Dear colleague,

The first calculation in this letter is \textbf{wrong}, and I mark it so before you read it. It predicts the etch rate of a poly(vinyl naphthalene) mask from a reading taken on an oxygen-bearing polymer, and it concludes that the mask is gone before the pattern is through. It overestimates the rate of the mask by a factor of $7/3$, and on the premises it claims to use, the mask survives. The cause is one sign in the count of atoms that the ions have to remove. Since the mask contains no oxygen, that sign does its damage through the reference film.

\subsection*{Premises and the question}

A film consists of repeat units with $N_C$ carbon, $N_H$ hydrogen and $N_O$ oxygen atoms, in total $N=N_C+N_H+N_O$. It is flat and uniform and receives an ion flux $\Gamma$ at normal incidence. The etch rate $R$ is the thickness lost per unit time, counted positive. The model has six premises.

\begin{enumerate}
\item Ion impact removes $Y$ carbon atoms per incident ion, not counting those that leave by the route of premise 2. All films compared receive the same ions at the same energy and flux, and have the same $Y$.
\item Each oxygen atom of the film leaves as CO. It takes one carbon atom of the film with it and uses up none of the ion yield.
\item Hydrogen leaves without using up any of the ion yield and without taking carbon or oxygen with it.
\item The gas adds nothing to the film and removes nothing by another route, and no product is redeposited.
\item Removal takes place in a surface layer whose content of each element per unit area is constant in time. The film below is unchanged until this layer advances into it, and it has $N_C>N_O$.
\item The mean volume per atom, $v$, is the same in all films, so that a repeat unit occupies the volume $Nv$.
\end{enumerate}

The mask, with subscript $P$, has the repeat unit $\mathrm{C_{12}H_{10}}$, so $N_C=12$, $N_O=0$ and $N=22$. The film to be opened beneath it also serves as the reference and has the subscript $r$. For it I take $\mathrm{C_5H_8O_2}$, the repeat unit of poly(methyl methacrylate), so $N_C=5$, $N_O=2$ and $N=15$. These formulas are all that I take from the two polymers, and every rate below belongs to the model films.

Let the flux be $\Gamma=100\ \mathrm{nm^{-2}\,s^{-1}}$ and the assumed atomic volume $v=0.01\ \mathrm{nm^3}$. As a made-up reading, let the reference etch at $R_r=1.5$ nm/s. The mask is $h_P=100$ nm thick and the film to be opened $h_r=180$ nm. I take both the top of the mask and the floor of each opening to recede at their flat-film rates. The etch then lasts
\begin{equation}
t_e=\frac{h_r}{R_r}=120\ \mathrm{s},
\tag{1}
\end{equation}
and the question is whether any mask is left at that time.

\subsection*{The wrong attempt}

Let $J$ be the number of repeat units consumed per unit area and time. Each has the volume $Nv$, so
\begin{equation}
R=NvJ.
\tag{2}
\end{equation}
Equations (1) and (2) are sound; the wrong equations carry a W in their labels.

The wrong argument runs: ``Hydrogen leaves for free and drops out of the count. What remains is the skeleton of heavy atoms, $N_C+N_O$ of them in each repeat unit, and the ions remove $Y\Gamma$ atoms per unit area and time.'' This gives
\begin{equation}
(N_C+N_O)\,J=Y\Gamma \qquad\text{(wrong)},
\tag{W1}
\end{equation}
and with (2),
\begin{equation}
R=Y\Gamma v\,\frac{N}{N_C+N_O} \qquad\text{(wrong)}.
\tag{W2}
\end{equation}
The composition factor in (W2) is $15/7$ for the reference, so the reading fixes the yield at $Y=7R_r/(15\,\Gamma v)=0.700$. For the mask the factor is $22/12=11/6$, and carrying the yield over gives
\begin{equation}
R_P=\frac{11}{6}\cdot\frac{7}{15}\,R_r=1.28\ \mathrm{nm/s} \qquad\text{(wrong)}.
\tag{W3}
\end{equation}
At this rate the etch would consume 154 nm of mask, more than there is. The mask would be gone after 77.9 s, with the openings still unfinished.

A second version of the slip runs: ``Oxygen leaves for free as well, so count the carbon alone.'' It replaces (W1) by
\begin{equation}
N_C\,J=Y\Gamma \qquad\text{(wrong)}.
\tag{W4}
\end{equation}
The factor of the reference is now $15/5=3$, the fitted yield is 0.500, and the mask rate is 0.917 nm/s. The etch would consume 110 nm, so this version also condemns the mask.

To examine both versions together I write them as one trial form,
\begin{equation}
J=\frac{Y\Gamma}{D_s},\qquad R=Y\Gamma v\,\frac{N}{D_s},\qquad D_s=N_C+sN_O,
\tag{3}
\end{equation}
where $s=1$ gives (W1) and $s=0$ gives (W4).

\subsection*{The symptom}

Several checks leave $s$ undecided. The rate in (3) has the dimension of a velocity for any $s$. It is unchanged when the repeat unit is doubled, because $N$ and $D_s$ double together. It reproduces the reference reading, because $Y$ was fitted to that reading. For a hydrocarbon it does not contain $s$ at all, so no comparison of the mask with another hydrocarbon can expose the slip.

The check that fails is the count of carbon atoms. By (2), the reading means that the reference loses $J=10$ repeat units per square nanometre and second. In the same units, these bring 50 carbon atoms and 20 oxygen atoms into the surface layer. By premises 2 and 5 the oxygen leaves as fast as it arrives and takes 20 carbon atoms with it. By premise 1, with the yield fitted from (W2), the ions remove another 70. The carbon leaving thus totals 90, against a supply of 50. \emph{More carbon leaves the film than the etched thickness contained.} With (W4) the outflow is 70, which still exceeds the supply.

For a general composition, let $n_C$ be the number of carbon atoms per unit area in the surface layer. It gains $N_CJ$ from the film and loses $Y\Gamma$ to the ions and $N_OJ$ as CO. Inserting $Y\Gamma=D_sJ$ from (3),
\begin{equation}
\frac{dn_C}{dt}=N_CJ-Y\Gamma-N_OJ=-(1+s)\,N_OJ.
\tag{4}
\end{equation}
Premise 5 requires this to vanish. For an etching film that contains oxygen it is negative at both $s=1$ and $s=0$. The ratio of carbon outflow to carbon supply is $1+(1+s)N_O/N_C$, which for the reference is $9/5$ in the first version and $7/5$ in the second.

The carbon stored in the surface layer sets a time for which this deficit could be covered. A layer of thickness $d$ that starts with the composition of the film holds $n_C=N_Cd/(Nv)$. Dividing by the loss rate in (4) and using (2), it runs out of carbon after
\begin{equation}
t_d=\frac{N_C\,d}{(1+s)\,N_O\,R}.
\tag{5}
\end{equation}
For an assumed $d=2$ nm on the reference, this is 1.67 s at $s=1$ and 3.33 s at $s=0$. Both times are shorter than a tenth of the etch, so such a layer cannot supply the missing carbon.

A second symptom needs no reading. Add one carbon and one oxygen atom to the repeat unit of the mask, making a model film $\mathrm{C_{13}H_{10}O}$. By premise 2 the added oxygen removes the added carbon, so the ions have the same work per repeat unit as before and $J$ is unchanged. The unit now has 24 atoms in place of 22, so by (2) the rate must rise by the factor $12/11=1.091$. The trial form gives instead
\begin{equation}
\frac{R(\mathrm{C_{13}H_{10}O})}{R(\mathrm{C_{12}H_{10}})}=\frac{12}{11}\cdot\frac{12}{13+s}.
\tag{6}
\end{equation}
At $s=1$ this is 0.9351: adding material that leaves for free would slow the etch, which is the wrong direction. At $s=0$ it is 1.007, a rise that falls short of the required one. Equations (4) and (6) both demand $s=-1$.

\subsection*{The faulty line}

The faulty line is (W1); the steps from there to (W3) are correct algebra on a false balance. Its right side, $Y\Gamma$, counts the carbon atoms removed by ion impact. Its left side must therefore count the carbon atoms that are left for the ions after the oxygen has taken its share.

Measured against that requirement, (W1) overcounts twice, each time by $N_O$ atoms per repeat unit. It charges the oxygen atoms to the ions, although they leave at no ion cost. It also charges to the ions the carbon atoms that leave with that oxygen. Equation (W4) removes the first overcount and keeps the second. In the reference, two of the five carbon atoms leave as CO and three remain for the ions, where (W1) counts seven atoms and (W4) five.

Each wrong line is the balance of a different model. Equation (W4) describes oxygen that leaves for free and takes no carbon with it. Equation (W1) describes oxygen that takes no carbon and costs the ions as much as a carbon atom does. Both contradict premise 2.

Refitting the yield does not repair the prediction. To make (3) give the balanced rate, $Y$ would have to be replaced by $YD_s/(N_C-N_O)$. That quantity depends on the oxygen content of the film, so it cannot be carried from the reference to the mask, and carrying it over is the step that produced (W3).

\subsection*{The mended derivation}

I now write one balance for each element. Let $\Phi_{CO}$ be the outgoing flux of CO molecules and $\Phi_H$ that of hydrogen atoms, in whatever form they leave. By premises 1 to 5, the supply of each element equals its outflow:
\begin{equation}
N_CJ=Y\Gamma+\Phi_{CO},\qquad N_OJ=\Phi_{CO},\qquad N_HJ=\Phi_H.
\tag{7}
\end{equation}
The hydrogen balance fixes $\Phi_H$ and places no condition on $J$. Subtracting the oxygen balance from the carbon balance eliminates the CO flux and leaves
\begin{equation}
(N_C-N_O)\,J=Y\Gamma.
\tag{8}
\end{equation}
This line replaces (W1). With (2) it gives
\begin{equation}
R=Y\Gamma v\,\frac{N}{N_C-N_O}.
\tag{9}
\end{equation}
By premises 1 and 6 the prefactor $Y\Gamma v$ is common to all the films compared. The thickness rate is therefore proportional to $N/(N_C-N_O)$, the Ohnishi parameter, and (9) is the Ohnishi law. It is the trial form with $s=-1$, for which (4) vanishes and (6) equals $12/11$, so both symptoms are gone.

Its range of validity is that of the six premises. The need for $N_C>N_O$ shows in (8): with $Y\Gamma>0$ there is no solution at $N_C=N_O$, and for $N_O>N_C$ the solution has negative $J$. For such compositions the oxygen leaves no carbon for the ions to remove, and the steady state of premise 5 does not exist.

The sign can be confirmed by following the carbon in stages. Put $q=N_O/N_C$, so that $0\le q<1$. The amount of film that holds one ion-removed carbon atom also holds $q$ oxygen atoms, which remove $q$ further carbon atoms. The film that held those contains $q^2$ oxygen atoms, which remove $q^2$ more, and so on. The whole carbon outflow is
\begin{equation}
N_CJ=Y\Gamma\sum_{k=0}^{\infty}q^k=\frac{Y\Gamma}{1-q},
\tag{10}
\end{equation}
which is (8) again. Equation (W4) keeps the first term of this series and drops the rest. Equation (W1) is the same series with $-q$ in place of $q$, so its first correction subtracts the carbon that the oxygen should add.

The composition that resists the ions follows from rewriting the parameter as
\begin{equation}
\frac{N}{N_C-N_O}=1+\frac{N_H+2N_O}{N_C-N_O}.
\tag{11}
\end{equation}
Its least value is 1, for pure carbon. Hydrogen raises it by adding volume that costs the ions nothing. Oxygen raises it both by adding such volume and by reducing the denominator. The mask, with no oxygen and fewer hydrogen than carbon atoms, has the value $11/6$, while the reference has $15/3=5$.

The reading now fixes the yield at $Y=R_r/(5\,\Gamma v)=0.300$. The ions remove 30 carbon atoms per square nanometre and second from the reference, and CO removes 20. Together these equal the supply of 50. For the mask,
\begin{equation}
R_P=\frac{11}{6}\cdot\frac{1}{5}\,R_r=\frac{11}{30}\,R_r=0.550\ \mathrm{nm/s}.
\tag{12}
\end{equation}
The flux and the assumed atomic volume cancel in (12); they affect the fitted yield but not the predicted rate. The selectivity, defined as $S=R_r/R_P$, is $30/11$. It is the product of two factors: a repeat unit of the mask takes $12/3=4$ times as many ions as one of the reference, and the unit of the reference has $15/22$ of the volume.

\subsection*{The size of the error}

The error depends on where the yield comes from. Let a superscript $(s)$ mark a value obtained from the trial form. If $Y$ is known independently, dividing (3) by (9) gives
\begin{equation}
\frac{R^{(s)}}{R}=\frac{N_C-N_O}{N_C+sN_O}=\frac{1-q}{1+sq}.
\tag{13}
\end{equation}
For poly(vinyl naphthalene) $q=0$, all three denominators equal 12, and \emph{at a given yield the slip makes no error in the rate of the mask}. For the reference $q_r=2/5$, and the rate comes out at $3/7$ of the correct value with (W1) and at $3/5$ with (W4).

If $Y$ is fitted to the reference, as it was above, the fit makes up for that shortfall by inflating the yield. The mask rate is proportional to the yield and inherits the whole factor:
\begin{equation}
\frac{R_P^{(s)}}{R_P}=\frac{Y^{(s)}}{Y}=\frac{1+sq_r}{1-q_r}.
\tag{14}
\end{equation}
This is $7/3$ for (W1) and $5/3$ for (W4), overestimates of 133 and 66.7 per cent. The consequences for the model mask are these.

\begin{center}
\begin{tabular}{lccc}
\hline
Denominator & $N_C+N_O$ & $N_C$ & $N_C-N_O$ \\
 & (wrong) & (wrong) & (correct) \\
\hline
Fitted yield & 0.700 & 0.500 & 0.300 \\
Mask rate (nm/s) & 1.28 & 0.917 & 0.550 \\
Selectivity & 1.17 & 1.64 & 2.73 \\
Mask needed, $R_Pt_e$ (nm) & 154 & 110 & 66 \\
Mask lifetime, $h_P/R_P$ (s) & 77.9 & 109 & 182 \\
\hline
\end{tabular}
\end{center}

Both wrong lifetimes are shorter than the etch time of 120 s, and the correct one is longer. When the openings clear, 34 nm of the original 100 nm remain. Either version of the slip would therefore make you reject a mask that, within the model, is thick enough.

Calibrating on the mask instead moves the error to the other film. The fitted yield is then correct, but by (13) the rate of the reference is underestimated, and the time to clear it is overestimated by $7/3$ or $5/3$. The selectivity does not contain $Y$, so it comes out at $3/7$ or $3/5$ of its correct value whichever film supplies the calibration.

For a reference of another composition, (14) shows how much oxygen it takes for the slip to reach a given relative error $\varepsilon$ in the mask rate. The factor rises with $q_r$, and setting it equal to $1+\varepsilon$ gives
\begin{equation}
q_r=\frac{\varepsilon}{1+s+\varepsilon}.
\tag{15}
\end{equation}
For $\varepsilon=0.1$, the error is exceeded once the reference has more than 0.0476 oxygen atoms per carbon atom with (W1), or more than 0.0909 with (W4).

Both wrong curves climb ever more steeply from 1 as the reference gains oxygen, and the excess with (W1) is everywhere twice that with (W4). They show the factor (14) against $q_r$ for an oxygen-free mask, with the yield fitted to each reference in turn; the mended balance stays at 1. They cross the line $1+\varepsilon$ for $\varepsilon=0.1$ well before the value $q_r=2/5$ of our reference, where they have reached $7/3$ and $5/3$.

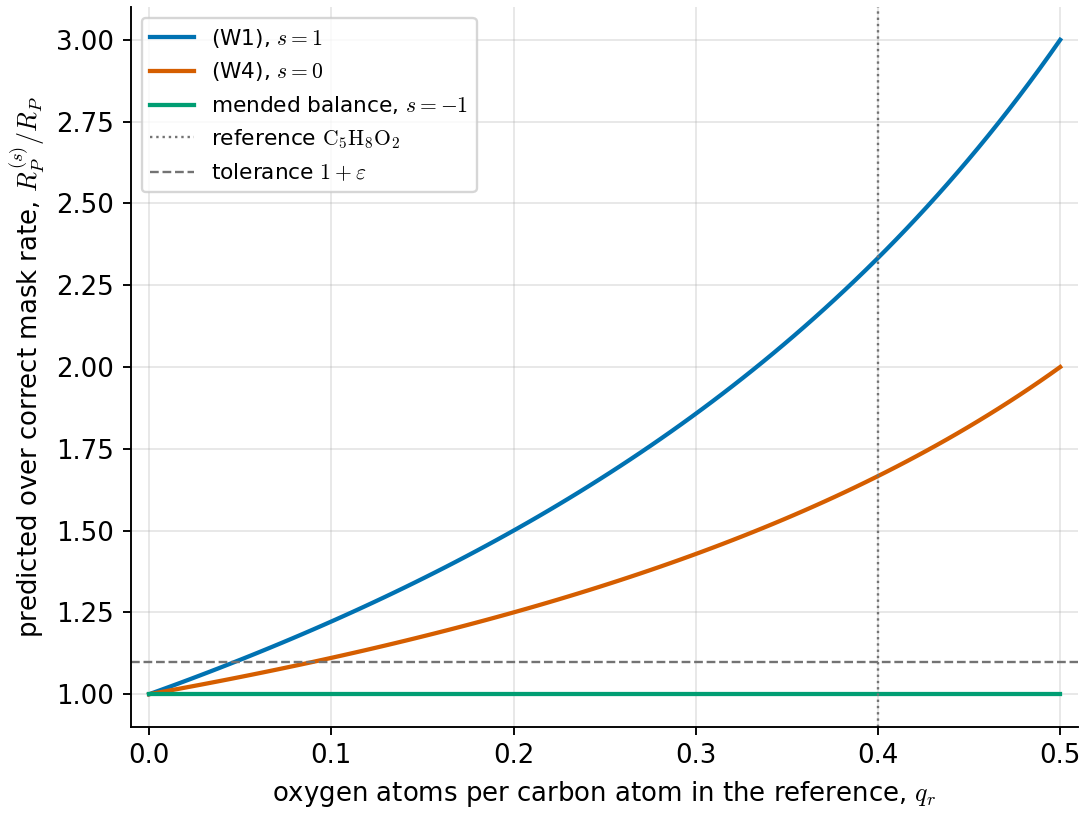

\subsection*{A comparison that needs no atomic volume}

If premise 6 is dropped, (9) holds for each film with its own $v$, and the ratio in (12) is multiplied by $v_P/v_r$. A single ratio of thickness rates then cannot separate a wrong denominator from unequal atomic volumes. The balance (8), however, was obtained without premise 6. With $M$ the mass of a repeat unit, the mass lost per unit area and time is $\mu=MJ$. The trial form then gives, for the mask and the reference under the same ions,
\begin{equation}
\frac{\mu_P}{\mu_r}=\frac{M_P}{M_r}\cdot\frac{5+2s}{12},
\tag{16}
\end{equation}
in which the yield and the flux have cancelled and no volume appears.

With atomic masses of 12.011 amu for carbon, 1.008 amu for hydrogen and 15.999 amu for oxygen, the repeat units have $M_P=154.2$ amu and $M_r=100.1$ amu. The ratio of mass losses is then 0.899 according to (W1), 0.642 according to (W4), and 0.385 according to the mended balance. If you weigh the loss from both films in the steady state and find a ratio that differs from 0.385 by more than your uncertainty, at least one of premises 1 to 5 fails for those films, whatever their densities.

With best regards,

Your colleague in theory